# Sliding charge-density wave in a whisker: what moves the washboard frequency?

**Question.** A whisker carries a fixed mean current through its sliding charge-density wave (CDW). I change one thing at a time: some chains stick, the band filling rises, the wave is compressed at one end, the pinning doubles. What happens to the washboard frequency $f$ and to the crest speed $v$?

## Model and conventions

I take a model whisker of the orthorhombic TaS$_3$ type: $N$ identical parallel chains, each with one partly filled, spin-degenerate band and a CDW

$$\rho=\rho_0+\rho_1\cos(2k_Fx+\phi),\qquad \rho_0=\frac{2k_F}{\pi}.$$

Here $\rho$ is the electron number per length of chain. My premises are:

- $T=0$, and all electrons of the band fill the states below the CDW gap.
- $\phi(x,t)$ varies slowly in space and time, so the gap follows the local wavevector and no electron crosses it.
- The current responds locally to $\phi$, and polarisation of the filled band is left out.
- Moving chains share the same phase motion.

An electron has charge $-e$, with $e>0$. $J$ is the particle current per chain, counted positive along $+x$.

## Charge and current from the phase

The local wavevector of the wave is $Q=2k_F+\partial_x\phi$, so the gap opens at $\pm Q/2$. Filling the states between these points with two spins gives the density, averaged over a wavelength:

$$n_1=2\int_{-Q/2}^{Q/2}\frac{dk}{2\pi}=\frac{2k_F}{\pi}+\frac1\pi\,\partial_x\phi .$$

The excess is $(1/\pi)\,\partial_x\phi$. Continuity, $\partial_t n_1+\partial_xJ=0$, then leaves $J=-(1/\pi)\,\partial_t\phi+C(t)$. To fix $C$, I let the phase move in a finite stretch of chain. Outside it the filled band is static and carries no current, so $C=0$. Since the response is local, the same relation holds when the whole wave slides:

$$J=-\frac1\pi\,\partial_t\phi,\qquad I_{\rm chain}=-eJ=\frac e\pi\,\partial_t\phi .$$

A crest keeps $2k_Fx+\phi$ constant, so it moves at $v=-\partial_t\phi/Q$, and $J=n_1v$.

When the phase has moved by $2\pi$, the wave has the same position relative to fixed pinning centres. The pinning force therefore repeats once per phase cycle, at the washboard frequency $f$. One cycle carries $2\pi/\pi=2$ electrons past any point. From here on $I$, $j$, $f$ and $v$ are magnitudes of time averages:

$$\frac{I}{Nf}=2e,\qquad v=\lambda f,\qquad \lambda=\frac{\pi}{k_F}.$$

The last two relations are for a wave without phase gradient. With area $A$ per chain, the volume density is $n=2/(\lambda A)$, and

$$j=\frac{2ef}{A}=n\,e\,v .$$

## Reference state

The whisker is square, with side 1000 nm, and carries a CDW current of 0.01 mA. I assume $A$ = 0.25 nm² and $\lambda$ = 1.3 nm; the numbers below are therefore the model's. They give:

- $N$ = 4.00 × 10⁶ chains
- $f=I/(2eN)$ = 7.80 MHz
- $v=\lambda f$ = 10.1 mm/s
- $j$ = 1000 A/cm²

In all four changes I first hold the mean current $I$.

## Change 1: some chains stick

**Reasoning.** A stuck chain has a static phase and carries nothing. The remaining chains must carry its share, and each can do so only by passing more pairs of electrons per second. Both $f$ and $v$ must rise.

**Calculation.** Let a fraction $p$ = 0.2 of the chains stick. Then

$$f'=\frac{I}{2e(1-p)N}=\frac{f}{1-p}.$$

The frequency becomes 9.75 MHz, a rise of 25 %. The crest speed rises by the same percentage, since $\lambda$ is unchanged.

The current density averaged over the full cross-section has not changed. I must therefore write it as $j=(1-p)\,n\,e\,v'$. The ratio $I/(2ef')$ counts moving chains, not all chains.

## Change 2: higher band filling

**Reasoning.** More electrons per chain might suggest more charge per cycle. But the wavelength shrinks as the density grows, and one wavelength still holds two electrons. At fixed current $f$ stays put, while the shorter wave needs less speed to deliver the same number of crests.

**Calculation.** I raise $k_F$ by a fraction $s$ = 0.05, with $A$ and $N$ unchanged:

$$f'=f,\qquad \lambda'=\frac{\lambda}{1+s},\qquad v'=\frac{v}{1+s}.$$

The speed falls by 4.76 %, to 9.66 mm/s.

The held quantity matters. If I hold $v$ instead of $I$, the frequency $v/\lambda'$ rises by 5 %, and the current rises with it in the same proportion.

## Change 3: compression at one end

**Reasoning.** Suppose the contacts leave the sliding wave compressed near one end and stretched near the other, in a steady pattern. The density no longer changes in time, so $J$ is the same along the chain, and with it $\partial_t\phi$. Both ends oscillate at the same $f$. Crests are closer together at the compressed end, so they must move more slowly there.

**Calculation.** For sliding along $+x$ I write $\phi=g(x)-2\pi ft$. At the compressed end let $g'=2k_F\eta$ with $\eta$ = 0.01, and at the stretched end $g'=-2k_F\eta$. Then

$$v_\pm=\frac{2\pi f}{2k_F(1\pm\eta)}=\frac{v}{1\pm\eta},$$

where the upper sign belongs to the compressed end. The speed is lower by 0.990 % there and higher by 1.01 % at the stretched end. The frequency remains 7.80 MHz at both.

The compressed end holds $2\eta/\lambda$ = 0.0154 extra electrons per nm of chain; the stretched end lacks as many. Higher density and lower speed cancel in $J=n_1v$.

## Change 4: pinning doubled

**Reasoning.** Stronger pinning makes the motion more uneven, but a full cycle still advances the phase by $2\pi$ and carries two electrons per chain. At fixed mean current $f$ cannot change. The price must appear in the drive.

**Calculation.** For this change I assume overdamped motion of one uniform phase. With $\theta$ the phase advance in the sliding direction,

$$\dot\theta=\gamma(E-P\sin\theta),\qquad E>P .$$

$E$ is the drive and $P$ the pinning strength, in the same units; $\gamma$ sets the rate. The period is

$$\frac1f=\frac1\gamma\int_0^{2\pi}\frac{d\theta}{E-P\sin\theta}=\frac{2\pi}{\gamma\sqrt{E^2-P^2}} .$$

With $u=2\pi f/\gamma$, the drive needed without pinning, this becomes

$$E=\sqrt{u^2+P^2}.$$

I assume $P/u$ = 0.75 at the start, which requires $E/u$ = 1.25. Doubling $P$ at the same $f$ requires $E/u$ = 1.80. The drive must rise by 44.2 %, while $f$ and the mean crest speed do not move.

If I hold the drive instead, the old $E$ is smaller than the new $P$. Then $\dot\theta=0$ has a solution, the phase comes to rest there, and both the mean current and $f$ drop to zero.

The plot below shows the drive needed to slide at each washboard frequency, for $P/u$ = 0.75 and 1.5, with $u$ held at its value for the reference frequency of 7.80 MHz. Along the vertical line of fixed mean current, doubling the pinning raises the drive from the lower horizontal line to the upper one. The old drive lies below the whole curve for doubled pinning, so it cannot keep the wave sliding at any frequency.

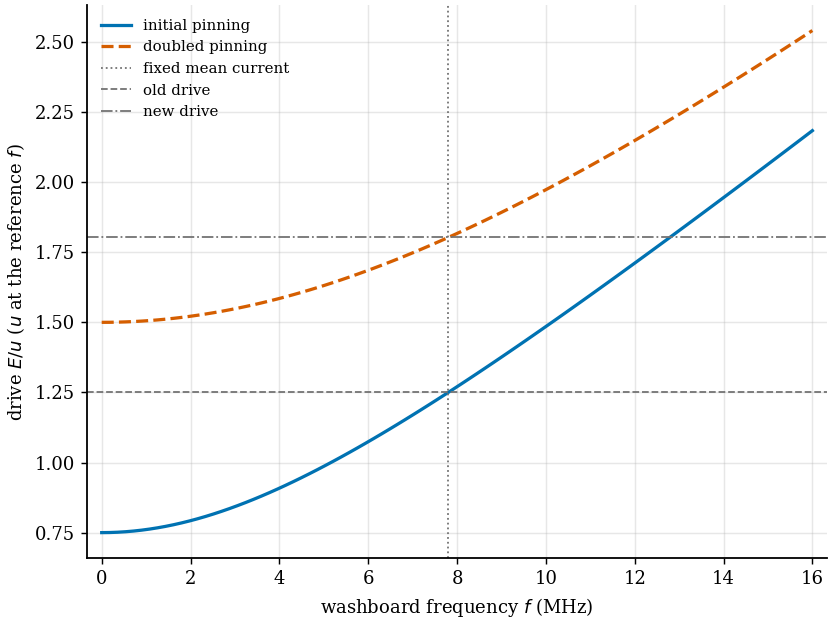

## Summary at fixed mean current

| Change | $f$ | Mean crest speed |
|---|---|---|
| Fraction 0.2 of chains stuck | up 25 % | up 25 % in moving chains |
| $k_F$ up by fraction 0.05 | unchanged | down 4.76 % |
| Compression by fraction 0.01 | unchanged | down 0.990 % at that end |
| Pinning doubled | unchanged | unchanged |

At fixed mean current, $f$ responds to the number of moving chains; filling and compression change the spacing and speed of the crests, and pinning changes the drive.